# Radial, tangential and π electron counts in an $N$-membered ring

## Premises

I place $N\ge 3$ identical atoms at the corners of a regular polygon, atom $j$ at the angle $2\pi j/N$, with $j$ taken modulo $N$. Each atom carries an s orbital and three p orbitals. I point the p orbitals along the outward radius ($r_j$), the counterclockwise tangent ($t_j$) and the ring normal ($z_j$). The $z_j$ form the π set, and the other three sets are the in-plane, or σ, sets.

1. The orbitals are orthonormal and the electrons independent. Levels fill from the bottom with two electrons per orbital.
2. The on-site energy is zero for $r$ and $t$, $-\Delta$ for $s$ and $-\delta$ for $z$, with $0\le\delta<\Delta$. Different orbitals on one atom are not coupled.
3. Hopping connects nearest neighbours and has the two-centre form of Slater and Koster.

Let $\mathbf d$ be the unit vector from atom $j$ to atom $j+1$, and let $\mathbf v$ and $\mathbf w$ be the directions of the positive lobes of two p orbitals. With the bra on atom $j$ and the ket on atom $j+1$, premise 3 reads

$$
\begin{aligned}
\langle s|H|s\rangle&=-V_s,\\
\langle s|H|p_{\mathbf w}\rangle&=V_{sp}\,\mathbf w\cdot\mathbf d,\qquad
\langle p_{\mathbf v}|H|s\rangle=-V_{sp}\,\mathbf v\cdot\mathbf d,\\
\langle p_{\mathbf v}|H|p_{\mathbf w}\rangle&=V_\sigma(\mathbf v\cdot\mathbf d)(\mathbf w\cdot\mathbf d)-V_\pi\left[\mathbf v\cdot\mathbf w-(\mathbf v\cdot\mathbf d)(\mathbf w\cdot\mathbf d)\right].
\end{aligned}\tag{1}
$$

I take all four $V$ positive and $V_\sigma>V_\pi$. I call a partly filled set *aromatic* when its electrons form a closed shell, and *antiaromatic* when its highest occupied level is a degenerate pair holding two electrons.

## Hopping in the local axes

Write $S=\sin(\pi/N)$ and $C=\cos(\pi/N)$. For one bond I use as axes its outward in-plane normal and $\mathbf d$, in that order. The two atoms lie at the angles $\mp\pi/N$ from the normal, so

$$
\mathbf r_j=(C,-S),\quad \mathbf t_j=(S,C),\quad \mathbf r_{j+1}=(C,S),\quad \mathbf t_{j+1}=(-S,C).
$$

The $z$ orbitals are perpendicular to all these vectors and to $\mathbf d$. By (1) they couple to each other with $-V_\pi$ and do not couple to the in-plane sets. Inserting the four vectors into (1) gives the in-plane matrix $T_{ab}=\langle a_j|H|b_{j+1}\rangle$ in the order $s,r,t$:

$$
T=\begin{pmatrix}-V_s&V_{sp}S&V_{sp}C\\ V_{sp}S&-b_r&-\gamma\\ -V_{sp}C&\gamma&b_t\end{pmatrix},\tag{2}
$$

$$
b_r=V_\sigma S^2+V_\pi C^2,\qquad b_t=V_\sigma C^2+V_\pi S^2,\qquad \gamma=(V_\sigma-V_\pi)SC .
$$

Both $b_r$ and $b_t$ are positive. The hopping within a set is therefore negative for $s$, $r$ and $z$, and positive for $t$, where the positive lobe of one orbital faces the negative lobe of the next.

## Reduction by rotational symmetry

The matrix $T$ is the same for every bond. I therefore use the combinations

$$
|a,k\rangle=N^{-1/2}\sum_{j=0}^{N-1}e^{ijq}|a_j\rangle,\qquad q=\frac{2\pi k}{N},
$$

with $k$ an integer modulo $N$. The sum over $j$ removes all matrix elements between different $k$. At a given $k$ the forward neighbour contributes $Te^{iq}$ and the backward neighbour $T^{\mathsf T}e^{-iq}$. Adding the on-site energies, I obtain

$$
H(k)=\begin{pmatrix}
-\Delta-2V_s\cos q&2V_{sp}S\cos q&2iV_{sp}C\sin q\\
2V_{sp}S\cos q&-2b_r\cos q&-2i\gamma\sin q\\
-2iV_{sp}C\sin q&2i\gamma\sin q&2b_t\cos q
\end{pmatrix},\tag{3}
$$

and for the π set

$$
E_z(k)=-\delta-2V_\pi\cos q.\tag{4}
$$

## Counting rules for the separate sets

The diagonal entries of (3), together with (4), are the levels of the four sets when the couplings between sets are dropped. I write each as $E=\varepsilon-bx_k$. Here $\varepsilon$ is the on-site energy and $b$ is the positive number $V_s$, $b_r$, $b_t$ or $V_\pi$, so that $x_k>0$ means bonding. Then

$$
x_k=2\cos\frac{2\pi k}{N}\quad(s,\ r,\ z),\qquad\qquad x_k=-2\cos\frac{2\pi k}{N}\quad(t).\tag{5}
$$

In the first series the lowest level is the single orbital $k=0$, and the degenerate pairs $\pm k$ follow. A partly filled s, radial or π set thus closes a shell at $4n+2$ electrons, with $n$ the number of filled pairs. This is the Hückel pattern.

For the tangential set I absorb the minus sign into the angle:

$$
-2\cos\frac{2\pi k}{N}=2\cos\frac{(2k+N)\pi}{N}.
$$

- **Even $N$.** The integer $2k+N$ is even, so the values are again $2\cos(2\pi m/N)$ with integer $m$. Shells close at $4n+2$ electrons, but the lowest orbital has $k=N/2$.
- **Odd $N$.** The integer $2k+N$ is odd, so the values are $2\cos[(2m+1)\pi/N]$ with $m=0,\dots,N-1$. The levels $m$ and $N-1-m$ are degenerate, and the single level $x=-2$ lies at the top. Shells close at $4n$ electrons. This is the Möbius pattern.

The difference does not depend on my choice of lobes. Replacing $t_j$ by $(-1)^jt_j$ for $j=0,\dots,N-1$ turns $N-1$ of the hoppings into $-b_t$ and the closing one into $(-1)^{N-1}b_t$. For even $N$ all are now negative. For odd $N$ one stays positive. Reversing any orbital changes the signs of two bonds and leaves the product of all signs unchanged, so this inversion cannot be removed.

By (3), the tangential orbital is uncoupled at $k=0$ and $k=N/2$, where $\sin q=0$. At every other $k$ it mixes with $r$ and $s$. I therefore keep the couplings when I apply (5) to the triangle and the square.

## The triangle: 2 + 4 Walsh electrons

I model cyclopropane as three CH$_2$ corners. Each supplies two electrons and two orbitals to the ring, and its other orbitals and electrons are assigned to the C–H bonds and left out. The two ring orbitals are $t_j$ and the inward hybrid

$$
h_j=c_s s_j-c_p r_j,\qquad c_s,c_p>0,\qquad c_s^2+c_p^2=1 .
$$

The hybrid has the on-site energy $\varepsilon_h=-c_s^2\Delta$. From (2), $T_{hh}=-b_h$ and $T_{ht}=-T_{th}=\gamma_h$, where

$$
b_h=c_s^2V_s+2c_sc_pV_{sp}S+c_p^2b_r>0,\qquad \gamma_h=c_sV_{sp}C+c_p\gamma .
$$

I assume $\varepsilon_h+b_h>0$. At $k=0$ the radial level is $\varepsilon_h-2b_h<0$ and the tangential level is $2b_t>0$. At $k=\pm1$ I have $\cos q=-1/2$ and $\sin q=\pm\sqrt3/2$, so the block is

$$
\begin{pmatrix}\varepsilon_h+b_h&\pm i\sqrt3\,\gamma_h\\ \mp i\sqrt3\,\gamma_h&-b_t\end{pmatrix}.
$$

Its determinant, $-(\varepsilon_h+b_h)b_t-3\gamma_h^2$, is negative, so one eigenvalue is negative and one positive. The lower eigenvector is mainly tangential, because $-b_t$ is the lower diagonal entry.

Three orbitals thus lie below zero and three above. The six electrons fill one radial orbital and one mainly tangential pair. This is the **2 + 4** count: a Hückel shell and a Möbius shell, both closed for any strength of the mixing $\gamma_h$.

## The square: 2 + 2 + 2, and the next two electrons

For $N=4$ I return to all four sets. With $S=C=1/\sqrt2$ and the abbreviations

$$
B=V_\sigma+V_\pi,\qquad g=V_\sigma-V_\pi,
$$

the parameters are $b_r=b_t=B/2$ and $\gamma=g/2$. I assume $\Delta>\max(B,2V_s)$. The lowest root of each block that contains $s$ then goes over into the s level as $V_{sp}\to0$, and I call it s-derived.

By (4) the π levels are $-\delta-2V_\pi$ at $k=0$, the pair $-\delta$ at $k=\pm1$, and $-\delta+2V_\pi$ at $k=2$. The uncoupled tangential levels are $-B$ at $k=2$ and $+B$ at $k=0$.

At these two values of $k$ the rest of (3) is a $2\times2$ block in $s$ and $r$ with the off-diagonal element $\pm\sqrt2\,V_{sp}$. Its roots are

$$
\begin{aligned}
E_0^\pm&=-\tfrac12(\Delta+2V_s+B)\pm\tfrac12\sqrt{(\Delta+2V_s-B)^2+8V_{sp}^2},\\
E_2^\pm&=-\tfrac12(\Delta-2V_s-B)\pm\tfrac12\sqrt{(\Delta-2V_s+B)^2+8V_{sp}^2}.
\end{aligned}\tag{6}
$$

The level $E_0^+$ is the radial $k=0$ orbital with an admixture of $s$. Its normalised eigenvector has the radial weight

$$
w_r=\frac12\left[1+\frac{\Delta+2V_s-B}{\sqrt{(\Delta+2V_s-B)^2+8V_{sp}^2}}\right]>\frac12 .\tag{7}
$$

At $k=\pm1$, $\cos q=0$, and expanding $\det[E-H(k)]$ gives the cubic

$$
f(E)=(E+\Delta)(E^2-g^2)-2V_{sp}^2E .\tag{8}
$$

Since $f(-\Delta)=2V_{sp}^2\Delta>0$ and $f(0)=-\Delta g^2<0$, its three roots are ordered as $E_1^-<-\Delta<E_1^{\rm m}<0<E_1^+$. Each is doubly degenerate. The radial and tangential levels that (5) puts at zero have been split by the mixing, and one pair, $E_1^{\rm m}$, lies below zero.

The four s-derived orbitals are $E_0^-$, the pair $E_1^-$ and $E_2^-$. Together with the radial orbital $E_0^+$, the tangential orbital $-B$ and the lowest π orbital, they are the seven lowest orbitals provided that

$$
\max\left(E_0^+,\,E_2^-,\,-B,\,-\delta-2V_\pi\right)<\min\left(E_1^{\rm m},\,-\delta\right).\tag{9}
$$

The other levels need no condition: $E_0^-<E_0^+$ and $E_1^-<-\Delta$, while $E_1^+$, $E_2^+$, $+B$ and $-\delta+2V_\pi$ all exceed $-\delta$.

My model of Al$_4^{2-}$ has $4\times3+2=14$ valence electrons. Under (9), eight fill the s-derived orbitals and the other six give **2 radial + 2 tangential + 2 π**. Each of the three p sets has the count $4n+2$ with $n=0$ and is aromatic.

Al$_4^{4-}$ has two more electrons, which enter the lower of the π pair at $-\delta$ and the in-plane pair at $E_1^{\rm m}$. Between $-\Delta$ and $0$ the cubic is positive to the left of $E_1^{\rm m}$ and negative to the right. The π pair is therefore the lower one when

$$
\delta>\delta_c\equiv-E_1^{\rm m},\qquad\text{equivalently}\qquad(\Delta-\delta)(\delta^2-g^2)+2V_{sp}^2\,\delta>0 .\tag{10}
$$

Because $f(-g)=2V_{sp}^2g>0$, the threshold obeys $0<\delta_c<g$. Under (9) and (10) the count is **2 radial + 2 tangential + 4 π**, so the ring is σ-aromatic and π-antiaromatic. For $\delta<\delta_c$ the two electrons enter the in-plane pair and the π count stays at two.

## Bond alternation with four π electrons

I deform the square into a rectangle by shortening two opposite sides by $u$ and lengthening the other two by $u$. I assume that all four $V$ of a bond change linearly with its length, by the factors $1\pm\eta$. Here $\eta=u/\ell$, with $\ell$ a length parameter and $|\eta|<1$.

The ring stays planar, so the π set remains separate. Each π orbital is even or odd under each of the two mirror planes that bisect the sides. The short bonds then contribute $\mp V_\pi(1+\eta)$ to its energy and the long bonds $\mp V_\pi(1-\eta)$, with independent signs. The four levels are

$$
-\delta\pm2V_\pi,\qquad -\delta\pm2V_\pi\eta .
$$

Two π electrons have the energy $-2\delta-4V_\pi$, independent of $u$. Four have the energy $-4\delta-4V_\pi-4V_\pi|\eta|$.

By (9) the twelve in-plane electrons are separated from the empty in-plane levels by a gap, so their energy is smooth at $u=0$. I assume the same of the repulsion between the cores. A quarter turn maps $u$ to $-u$, so the sum of these two energies is even in $u$. I represent it by $2Ku^2$, with $K>0$ a net force constant for each of the four bonds. With four π electrons the total energy is

$$
U(u)-U(0)=-\frac{4V_\pi|u|}{\ell}+2Ku^2 .
$$

The linear term makes the square unstable for every finite $K$. Setting the derivative to zero gives

$$
|u_*|=\frac{V_\pi}{K\ell},\qquad U(0)-U(u_*)=\frac{2V_\pi^2}{K\ell^2},\tag{11}
$$

and the π pair is split by $4V_\pi|u_*|/\ell$. These results hold as long as the same eight orbitals remain the lowest at $u_*$. With two π electrons the linear term is absent and the square is a minimum.

## Numerical illustration: Al$_4^{4-}$ in Li$_3$Al$_4^-$

The cluster has $4\times3+3+1=16$ valence electrons. I assume the ionic picture (Li$^+$)$_3$Al$_4^{4-}$, with all 16 on the ring, and I represent the cations by the shift $\delta$ and nothing else.

All parameters are assumed, and the results belong to this model. I take $\Delta$ = 5.0 eV, $\delta$ = 1.0 eV, $V_s$ = 1.0 eV, $V_{sp}$ = 1.5 eV, $V_\sigma$ = 2.0 eV and $V_\pi$ = 0.8 eV. For the distortion I assume $\ell$ = 1.0 Å and $K$ = 10 eV/Å$^2$.

Equations (4), (6) and (8), with the tangential levels $\pm B$, give the levels of the square:

| Level | $k$ | Energy (eV) | Electrons |
|---|---|---|---|
| s-derived, $E_0^-$ | 0 | -7.88 | 2 |
| s-derived, $E_1^-$ | ±1 | -5.81 | 4 |
| s-derived, $E_2^-$ | 2 | -3.69 | 2 |
| tangential, $-B$ | 2 | -2.80 | 2 |
| π | 0 | -2.60 | 2 |
| radial, $E_0^+$ | 0 | -1.92 | 2 |
| π | ±1 | -1.00 | 2 |
| in-plane, $E_1^{\rm m}$ | ±1 | -0.78 | 0 |
| π | 2 | 0.60 | 0 |
| in-plane, $E_1^+$ | ±1 | 1.59 | 0 |
| tangential, $+B$ | 0 | 2.80 | 0 |
| radial, $E_2^+$ | 2 | 3.49 | 0 |

Condition (9) holds with a margin of 0.915 eV, and by (7) the occupied radial orbital has the radial weight 0.852. The threshold in (10) is $\delta_c$ = 0.780 eV, which is below the assumed $\delta$. The last two electrons therefore half fill the π pair, and the count is 2 radial + 2 tangential + 4 π.

Condition (10) decides which pair takes the last two electrons, and the plot shows it by following the π pair, the in-plane pair $E_1^{\rm m}$ and the radial level $E_0^+$ as $\delta$ varies, with $\Delta$ and the four $V$ held at their assumed values. The two pairs cross at $\delta_c$ = 0.780 eV: to the left the electrons enter the in-plane pair, and to the right the π pair. Condition (9) holds until the π pair reaches the radial level at $\delta$ = 1.92 eV, and the assumed $\delta$ = 1.0 eV lies between these two crossings.

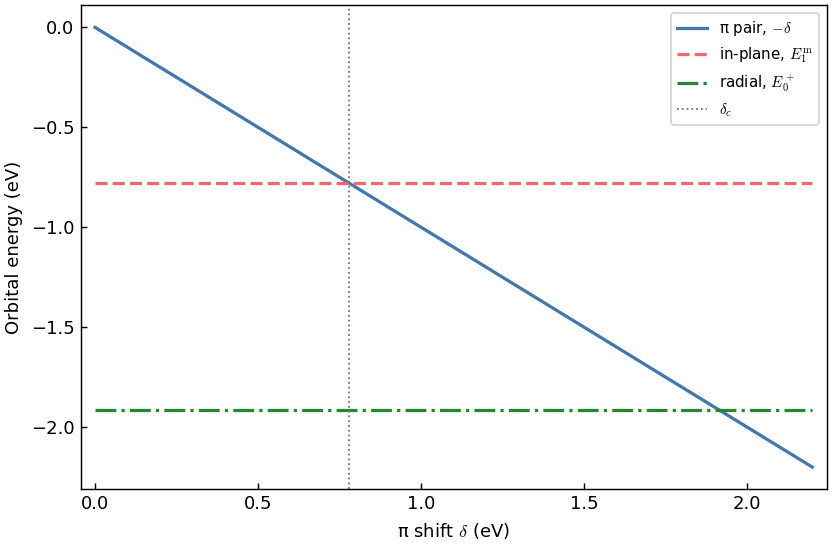

By (11) the square relaxes to a rectangle whose sides differ by $2|u_*|$ = 0.160 Å. The energy falls by 0.128 eV and the π pair splits by 0.256 eV. Diagonalising the full $16\times16$ Hamiltonian of this rectangle shows that the lower component of the π pair is the eighth orbital, with the ninth 0.20 eV above it, so the filling used in (11) is retained. The model Al$_4^{4-}$ ring keeps its closed σ shell, and its four π electrons make its bonds alternate.